Dear colleague,

The Fermi edge of your silver foil, the contact metal of your test structure, is broadened by temperature and by the instrument together. Below I derive the variance of the differentiated edge, its width between 12 and 88 percent of the step, and the position of its midpoint.

\textbf{1. Premises and energy scale.}
Let $\varepsilon=E-E_F$ be the electron energy before emission, measured from the chemical potential $E_F$ at temperature $T$, so that binding energy is $-\varepsilon$. Write $\tau=k_BT$. The foil and the analyser are in electrical contact and share one Fermi level. An electron lifted by a photon of energy $h\nu$ then has total energy $h\nu+\varepsilon$ above that level, and its kinetic energy relative to the analyser's vacuum level is
\begin{equation}
K=h\nu+\varepsilon-\phi_A ,
\end{equation}
where $\phi_A$ is the analyser work function. The work function of the foil has dropped out.

Suppose that the monochromated Al K$\alpha$ photon has energy $h\nu_0+\xi$ and that the analyser reads $K+\eta$. Converting the reading with the nominal photon energy gives
\begin{equation}
\varepsilon_m=(K+\eta)+\phi_A-h\nu_0=\varepsilon+\xi+\eta .
\end{equation}
I take $\xi$ and $\eta$ to be independent Gaussian variables of zero mean with standard deviations $\sigma_x$ and $\sigma_a$. Their sum is Gaussian with variance $\sigma^2=\sigma_x^2+\sigma_a^2$ and density
\begin{equation}
G(u)=\frac{1}{\sigma\sqrt{2\pi}}\,e^{-u^2/2\sigma^2}.
\end{equation}

The occupied states follow the Fermi function $f(\varepsilon)=1/(e^{\varepsilon/\tau}+1)$. Let $D(\varepsilon)$ be the density of states multiplied by the emission probability and the transmission. With no background, the measured intensity is
\begin{equation}
I(\varepsilon)=\int_{-\infty}^{\infty}D(\varepsilon')f(\varepsilon')\,G(\varepsilon-\varepsilon')\,d\varepsilon' .
\end{equation}
Up to Section 5, $D=D_0$ is constant.

\textbf{2. The derivative of the edge.}
For constant $D$, substitute $u=\varepsilon-\varepsilon'$ and define
\begin{equation}
F(\varepsilon)=\frac{I(\varepsilon)}{D_0}=\int_{-\infty}^{\infty}f(\varepsilon-u)\,G(u)\,du .
\end{equation}
Since $|f'|\le 1/(4\tau)$ and $G$ is integrable, dominated convergence permits differentiation under the integral:
\begin{equation}
g(\varepsilon)\equiv-F'(\varepsilon)=\int_{-\infty}^{\infty}p(\varepsilon-u)\,G(u)\,du,
\qquad
p(\varepsilon)=-f'(\varepsilon)=\frac{1}{4\tau\cosh^2(\varepsilon/2\tau)} .
\end{equation}
The negative derivative of the normalised edge is therefore the thermal peak $p$ convolved with the Gaussian. Both factors are positive and even. Both have unit area, because $f$ falls from 1 to 0 and $G$ is normalised. Hence $g$ is also positive, even and of unit area.

\textbf{3. The variance.}
The mean of $p$ is zero by symmetry. With $x=\varepsilon/\tau$, its variance is
\begin{equation}
\int_{-\infty}^{\infty}\varepsilon^2p\,d\varepsilon
=2\tau^2\int_0^\infty x^2\left(-\frac{d}{dx}\frac{1}{e^x+1}\right)dx
=4\tau^2\int_0^\infty\frac{x\,dx}{e^x+1} .
\end{equation}
The last step is an integration by parts whose boundary terms vanish. For $x>0$ the geometric series gives $1/(e^x+1)=\sum_{n\ge1}(-1)^{n+1}e^{-nx}$, and $\int_0^\infty x\,e^{-nx}dx=1/n^2$. Since $\sum 1/n^2$ converges, Fubini's theorem allows termwise integration:
\begin{equation}
\int_0^\infty\frac{x\,dx}{e^x+1}=\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}
=\left(1-\frac{2}{4}\right)\sum_{n=1}^\infty\frac1{n^2}=\frac{\pi^2}{12} .
\end{equation}
Here twice the even terms were subtracted from the full sum $\pi^2/6$. The variance of $p$ is thus $\pi^2\tau^2/3$.

For the convolution, set $\varepsilon=v+u$:
\begin{equation}
V=\int\!\!\int (v+u)^2\,p(v)\,G(u)\,dv\,du .
\end{equation}
The cross term $2vu$ integrates to zero because both means vanish. The two squares give
\begin{equation}
\boxed{\,V=\frac{\pi^2}{3}(k_BT)^2+\sigma^2\,}
\end{equation}

\textbf{4. The width between two levels.}
Let $q=0.12$. Because $g>0$, $F$ decreases strictly from 1 to 0 and takes each intermediate value once. From $f(-\varepsilon)=1-f(\varepsilon)$ and the evenness of $G$ it follows that
\begin{equation}
F(-\varepsilon)=1-F(\varepsilon).
\end{equation}
The levels $q$ and $1-q$ therefore lie at $+W/2$ and $-W/2$, where
\begin{equation}
F(W/2)=q .
\end{equation}

For the bare thermal edge, $\sigma\to0$ and $F\to f$. Solving $e^{W/2\tau}+1=1/q$ gives
\begin{equation}
W_T=2\ln\!\left(\frac{1-q}{q}\right)k_BT=3.98\,k_BT .
\end{equation}
For a pure Gaussian edge, $T\to0$ and $f$ becomes a step, so that
\begin{equation}
F(\varepsilon)=\frac12\,\mathrm{erfc}\!\left(\frac{\varepsilon}{\sqrt2\,\sigma}\right),
\qquad W_G=c_G\,\sigma,\qquad
\frac12\,\mathrm{erfc}\!\left(\frac{c_G}{2\sqrt2}\right)=q .
\end{equation}
The root is $c_G=2.3500$. The full width at half maximum of the Gaussian follows from $G(u)=G(0)/2$ and equals $2\sqrt{2\ln2}\,\sigma=2.3548\,\sigma$. The two coefficients agree within one percent, so the chosen levels read off nearly the full width at half maximum of a Gaussian instrument.

When both broadenings are present, the condition $F(W/2)=q$ has to be solved for $W$. The variance alone does not fix this width: the rule $W=c_G\sqrt V$ holds for a Gaussian edge, but for the bare thermal edge it would give $c_G\pi/\sqrt3=4.26$ times $k_BT$, which exceeds the coefficient of $W_T$. A good start is nevertheless $\varepsilon_0=c_G\sqrt V/2$, followed by Newton's rule with $F'=-g$:
\begin{equation}
\varepsilon_{j+1}=\varepsilon_j+\frac{F(\varepsilon_j)-q}{g(\varepsilon_j)} .
\end{equation}

\textbf{5. The midpoint.}
Define the midpoint as the energy at which $I$ is half of the intensity that fully occupied states would give:
\begin{equation}
I(\varepsilon)=\frac12\int_{-\infty}^{\infty}D(\varepsilon')\,G(\varepsilon-\varepsilon')\,d\varepsilon' .
\end{equation}
For constant $D$ this reads $F(\varepsilon)=1/2$. The symmetry of $F$ gives $F(0)=1/2$, and the midpoint is at $E_F$ for every $T$ and $\sigma$.

Flatness is sufficient but not necessary. If $D$ is even about $E_F$, write $f=\frac12-\frac12\tanh(\varepsilon/2\tau)$. At $\varepsilon=0$ the odd part integrates to zero against the even product $DG$, and the midpoint condition is again met at $E_F$.

A slope does move it. Take the model $D=D_0(1+a\varepsilon)$, used formally at all energies although it is positive only where $1+a\varepsilon>0$. The Gaussian obeys $uG(u)=-\sigma^2G'(u)$. Writing $\varepsilon'=\varepsilon-u$ in the sloping term gives
\begin{equation}
\int_{-\infty}^{\infty}\varepsilon' f(\varepsilon')\,G(\varepsilon-\varepsilon')\,d\varepsilon'
=\varepsilon F(\varepsilon)+\sigma^2F'(\varepsilon)
=\varepsilon F(\varepsilon)-\sigma^2g(\varepsilon).
\end{equation}
Fully occupied states would give $D_0(1+a\varepsilon)$, since $G$ has zero mean. The midpoint $\delta$ therefore satisfies
\begin{equation}
H(\delta,a)\equiv(1+a\delta)\left[F(\delta)-\tfrac12\right]-a\sigma^2g(\delta)=0 .
\end{equation}
At $\delta=a=0$ one has $H=0$, $\partial H/\partial\delta=-g(0)\ne0$ and $\partial H/\partial a=-\sigma^2g(0)$. The implicit function theorem gives $d\delta/da=-\sigma^2$ there, and hence
\begin{equation}
\delta=-a\sigma^2+O(a^2).
\end{equation}
A product $D$ that rises with energy, with small $a>0$, shifts the midpoint below $E_F$, towards positive binding energy. To first order the shift does not depend on temperature.

\textbf{6. Your silver foil at 300 K.}
The temperature gives $k_BT=25.9$\,meV. For the instrument I assume full widths at half maximum of 0.25\,eV for the monochromated Al K$\alpha$ line and 0.30\,eV for the analyser. Dividing each by $2\sqrt{2\ln2}$ and adding the squares gives $\sigma=166$\,meV. With a flat $D$ assumed for the foil, the model yields the following.

\begin{center}
\begin{tabular}{ll}
Standard deviation $\sqrt V$ of the differentiated edge & 172.3\,meV\\
Thermal share of $V$ & 7.40 percent\\
Bare thermal width $W_T$ & 103\,meV\\
Pure Gaussian width $W_G$ & 389.7\,meV\\
Width $W$ from $F(W/2)=q$ & 404.8\,meV\\
Estimate $c_G\sqrt V$ & 405.0\,meV\\
Estimate $\sqrt{W_T^2+W_G^2}$ & 403.1\,meV
\end{tabular}
\end{center}

Two Newton steps were used for $W$. The first estimate lies above $W$ by less than one part in a thousand, and the second lies below $W$. If you ascribed the whole width to the instrument and took $W/c_G$ for $\sigma$, you would overestimate $\sigma$ by 3.88 percent. Subtracting $\pi^2(k_BT)^2/3$ from the variance of the differentiated edge removes this bias within the premises above.

The plot below shows these widths against temperature, with the instrumental $\sigma$ held at 166 meV and the levels unchanged. At low temperature $W$ stays close to $W_G$, and it rises well above it as the thermal width grows to equal $W_G$ at 1130 K. The estimate $c_G\sqrt V$ is hardly distinguishable from $W$ at the temperature of your foil, but lies visibly above it at the hot end.

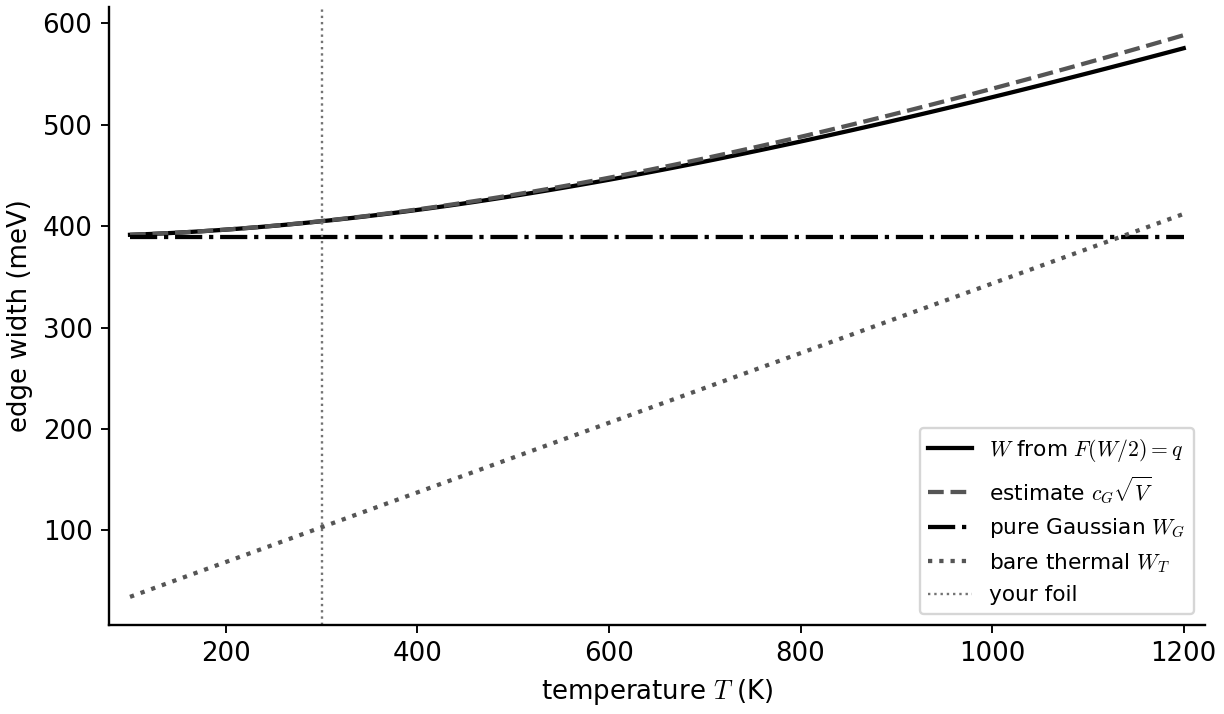

Finally, replace the flat $D$ by a sloping one with an assumed $a=0.2$ per eV. To first order the midpoint then lies 5.50\,meV below $E_F$, and an energy scale zeroed at that midpoint would be displaced by the same amount.